Self and mutual resistance of strip chiplets under a common thin lid

Two chiplets under one lid heat each other. Chiplet 1 dissipates P₁ and chiplet 2 dissipates P₂. In a linear thermal model with two equal chiplets in equivalent positions on the lid, the mean lid temperature rises above them are

θ̄₁ = R_s P₁ + R_m P₂
θ̄₂ = R_m P₁ + R_s P₂

This page derives the self-resistance R_s and the mutual resistance R_m for strips that span the full width of a long, thin lid. With L = √(kt/h) and u = (a/2)/L, the result is

R_s = [1 − (L/a)(1 − exp(−a/L))] / (h w a)

R_m = exp(−d/L) [sinh(u)/u]² / (2 w h L), for d ≥ a

Symbols and conventions

x: position along the lid
w, t: width and thickness of the lid
k: thermal conductivity of the lid
h: heat transfer coefficient from the top of the lid to the coolant, per unit area
a: length of each strip along x
d: distance between the strip centres along x
θ(x): lid temperature minus coolant temperature

A bar denotes the mean over the footprint of a strip. Both resistances refer to this mean, and their unit is K/W. They describe the lid and its cooling. If a die and its interface layer have a series resistance r from the die to the lid, r is added to the diagonal entry R_s, while R_m stays as it is.

Premises

1. The state is steady, and k, h and the coolant temperature are constants.
2. The temperature does not vary through the lid thickness. This is the meaning of "thin" here.
3. Each strip covers the full width w and delivers its power uniformly over its area wa. The side edges of the lid are insulated, so θ depends on x alone.
4. The underside of the lid is insulated outside the strips. The whole top surface is cooled.
5. The lid extends without end in both directions, and θ tends to zero far from the strips. A later section replaces this premise by insulated ends and so shows what "long" requires.

Premise 2 can be put in terms of a ratio. In a lid heated uniformly from below with flux q, the temperature drop through the thickness is qt/k, and the rise of the top surface above the coolant is q/h. The first divided by the second is ht/k = (t/L)². Premise 2 sets this drop to zero.

Step 1: heat balance of the lid

Take a slice of the lid between x and x + Δx. By Fourier's law the heat flow in the +x direction is −kwt θ′(x). The net conduction into the slice is therefore kwt[θ′(x + Δx) − θ′(x)]. The strips supply p(x)Δx, where p is the power per unit length, and the coolant removes hwθΔx. In the steady state these terms add to zero. Dividing by wΔx and letting Δx go to zero gives

k t θ″ − h θ + p(x)/w = 0

Division by h brings in the length L:

L² θ″ − θ = −p(x)/(hw), L = √(kt/h)

The equation is linear in θ and p. The temperature rises caused by separate sources therefore add, which justifies the resistance matrix at the top of the page.

Step 2: response to a line source

Let a power P enter along the line x = x′. Away from this line the equation reads L²θ″ = θ, with solutions exp(x/L) and exp(−x/L). The condition that θ vanishes far away leaves one decaying exponential on each side. Continuity at x′ gives them the same amplitude A:

θ(x) = A exp(−|x − x′|/L)

Integrate the heat balance over a small interval around x′. The term hθ contributes nothing as the interval shrinks, because θ is finite. What remains is

k t [θ′(x′ + 0) − θ′(x′ − 0)] = −P/w

The slope is −A/L just to the right of the line and +A/L just to the left, so its jump is −(2/L)A. Hence A = PL/(2wkt). Since kt = hL², this is A = P/(2whL). The response per unit power is

G(x, x′) = exp(−|x − x′|/L) / (2 w h L)

The heat given to the coolant confirms the amplitude. The integral of exp(−|x − x′|/L) over all x is twice L, so the integral of hwG is 1, and all the power that enters also leaves.

Step 3: temperature profile of one strip

Put the centre of the heated strip at x = 0. Its power per unit length is P/a for |x′| ≤ a/2. By superposition,

θ(x) = (P/a) ∫ G(x, x′) dx′, with x′ from −a/2 to a/2

Inside the strip, the absolute value requires a split at x′ = x. The two parts are

∫ exp(−(x − x′)/L) dx′ from −a/2 to x = L[1 − exp(−(x + a/2)/L)]

∫ exp(−(x′ − x)/L) dx′ from x to a/2 = L[1 − exp(−(a/2 − x)/L)]

Their sum is L[2 − 2 exp(−u) cosh(x/L)], because u = (a/2)/L. Multiplication by P/(2whLa) gives

θ(x) = P/(hwa) · [1 − exp(−u) cosh(x/L)], for |x| ≤ a/2

To the right of the strip, x − x′ is positive for every source point. The integral is then

exp(−x/L) ∫ exp(x′/L) dx′ = 2 sinh(u) L exp(−x/L)

The left side follows by symmetry, so

θ(x) = P/(hwa) · sinh(u) exp(−|x|/L), for |x| ≥ a/2

At x = a/2 the two forms agree, since 1 − exp(−u) cosh(u) = exp(−u) sinh(u).

Step 4: self-resistance

Average the inside profile over the strip. The mean of cosh(x/L) over |x| ≤ a/2 is

(2/a) L sinh(u) = sinh(u)/u

Therefore

θ̄ = P/(hwa) · [1 − exp(−u) sinh(u)/u]

Now exp(−u) sinh(u) = [1 − exp(−2u)]/2. With 2u = a/L, the subtracted term becomes (L/a)[1 − exp(−a/L)]. Division by P gives

R_s = [1 − (L/a)(1 − exp(−a/L))] / (h w a)

Step 5: mutual resistance

The second strip covers d − a/2 ≤ x ≤ d + a/2. For d ≥ a its near edge lies at or beyond a/2, so the outside profile holds over its whole footprint. Write x = d + y. Then

(1/a) ∫ exp(−(d + y)/L) dy from −a/2 to a/2 = exp(−d/L) sinh(u)/u

The mean rise of the second strip per unit power in the first is

R_m = sinh(u)/(hwa) · exp(−d/L) sinh(u)/u

Since a = 2Lu, the prefactor sinh(u)/(hwa) equals [sinh(u)/u]/(2whL). Thus

R_m = exp(−d/L) [sinh(u)/u]² / (2 w h L)

One factor sinh(u)/u comes from the length of the source and the other from averaging over the receiver. Exchanging the two strips leaves |x − x′| unchanged, so the same R_m stands in both off-diagonal places of the matrix.

Consistency and limits

Joining two strips. At d = a the strips touch and form a single strip of length 2a. Give each half the power P/2. Each half then has the mean rise (P/2)[R_s(a) + R_m(a)], and the joined strip has the same mean. The formulas must therefore satisfy

R_s(2a) = [R_s(a) + R_m(d = a)]/2

To verify this, set E = exp(−a/L). From sinh²(u) = (1 − E)²/(4E) one finds R_m(d = a) = L(1 − E)²/(2hwa²). The right side is then

1/(2hwa) − L(1 − E)[2 − (1 − E)]/(4hwa²) = 1/(2hwa) − L(1 − E²)/(4hwa²)

which is R_s for a strip of length 2a.

Short strips. As a/L goes to zero, sinh(u)/u goes to 1. Expansion of the exponential gives 1 − (L/a)(1 − exp(−a/L)) → (a/2)/L. Hence R_s → 1/(2whL), and for fixed d, R_m → exp(−d/L)/(2whL). These are the values for line sources.

Long strips. As a/L grows without bound, hwa R_s tends to 1: the strip is cooled through its own footprint. With a fixed gap g = d − a, the leading form of the mutual resistance is R_m ≈ L exp(−g/L)/(2hwa²).

Order of the two resistances. Let z = a/L. Using the expression for R_m at d = a,

hwa [R_s − R_m(d = a)] = D(z)/(2z), D(z) = 2z − 3 + 4 exp(−z) − exp(−2z)

Here D(0) = 0 and D′(z) = 2[1 − exp(−z)]², which is positive for z > 0. Thus R_s > R_m at contact. Since R_m falls as d increases, R_s > R_m for every d ≥ a. Subtracting the two equations at the top of the page gives

θ̄₁ − θ̄₂ = (R_s − R_m)(P₁ − P₂)

so the lid is hotter, on average, above the chiplet with the larger power.

What "long" requires

Replace premise 5 by insulated ends at x = 0 and x = ℓ. The line response must now have zero slope at both ends. With x₁ the smaller and x₂ the larger of x and x′, it is

G_ℓ = cosh(x₁/L) cosh((ℓ − x₂)/L) / [w h L sinh(ℓ/L)]

Each factor solves L²θ″ = θ and meets one end condition. By the addition theorem for sinh, the slope jump at x = x′ is −1/(whL²) = −1/(wkt), as Step 2 requires for unit power.

Let the strip centres be c₁ < c₂ = c₁ + d. Averaging a hyperbolic cosine of x/L, with any shift, over a strip multiplies its value at the centre by sinh(u)/u. The mutual resistance of the finite lid is therefore

R_m,ℓ = [sinh(u)/u]² cosh(c₁/L) cosh((ℓ − c₂)/L) / [w h L sinh(ℓ/L)]

Writing the hyperbolic functions as exponentials gives

R_m,ℓ / R_m = [1 + exp(−2c₁/L)] [1 + exp(−2(ℓ − c₂)/L)] / [1 − exp(−2ℓ/L)]

For the self-resistance, the product formula for two hyperbolic cosines gives

G_ℓ = [cosh((ℓ − |x − x′|)/L) + cosh((ℓ − x − x′)/L)] / [2 w h L sinh(ℓ/L)]

Subtract G. The difference has no kink at x = x′:

G_ℓ − G = [exp(−ℓ/L) cosh((x − x′)/L) + cosh((ℓ − x − x′)/L)] / [2 w h L sinh(ℓ/L)]

Average both x and x′ over a strip with centre c. Each average supplies one factor sinh(u)/u, so

R_s,ℓ − R_s = [sinh(u)/u]² [exp(−ℓ/L) + cosh((ℓ − 2c)/L)] / [2 w h L sinh(ℓ/L)]

Both corrections are positive, and they vanish when the distances from the strip centres to the ends become large compared with L, at fixed a and d. This is the condition for a long lid.

Numerical illustration

Consider two dies under a model metal lid with an assumed conductivity k = 200 W/(m K). The lid is 1 mm thick, 30 mm wide and 60 mm long, and its ends are insulated. The cooling coefficient is h = 4000 W/(m² K). Each strip is 10 mm long, the centre distance is 12 mm, and the pair is centred on the lid. The dies dissipate P₁ = 40 W and P₂ = 10 W.

The spreading length is L = √(kt/h) = 7.07 mm, so u = 0.707 and sinh(u)/u = 1.09. The thickness ratio is ht/k = 0.0200.

The formulas for the long lid give

R_s = 0.387 K/W
R_m = 0.127 K/W

The mean lid temperature rises above the coolant are

θ̄₁ = R_s P₁ + R_m P₂ = 16.8 K
θ̄₂ = R_m P₁ + R_s P₂ = 8.96 K

Of the rise above die 2, 5.09 K comes from die 1 and 3.87 K from die 2 itself. In this model the neighbour contributes more than the die's own power.

Step 3 gives the long-lid temperature profile of each strip, plotted here with the sum of the two for P₁ = 40 W, P₂ = 10 W, L = 7.07 mm, a = 10 mm and d = 12 mm. Strip 2 extends from x = 7 mm to x = 17 mm. At its near edge die 1 contributes more to the temperature rise than die 2, and at its far edge die 2 contributes more.

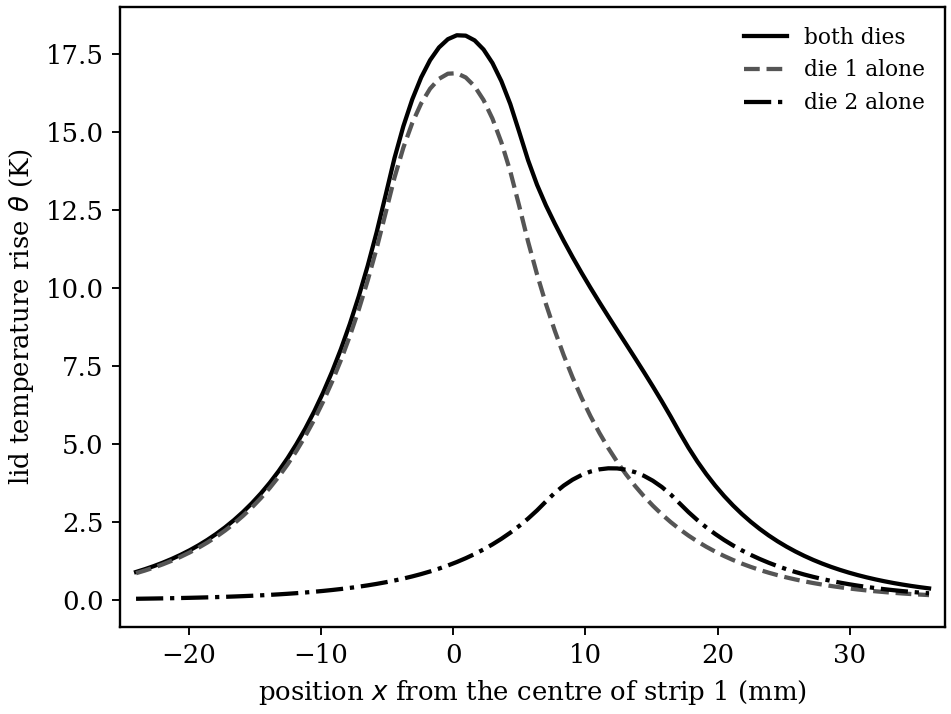

The insulated ends raise R_s by 0.21 % and R_m by 0.23 %. Both corrections are below one per cent, so the long-lid formulas serve for this model lid to that accuracy.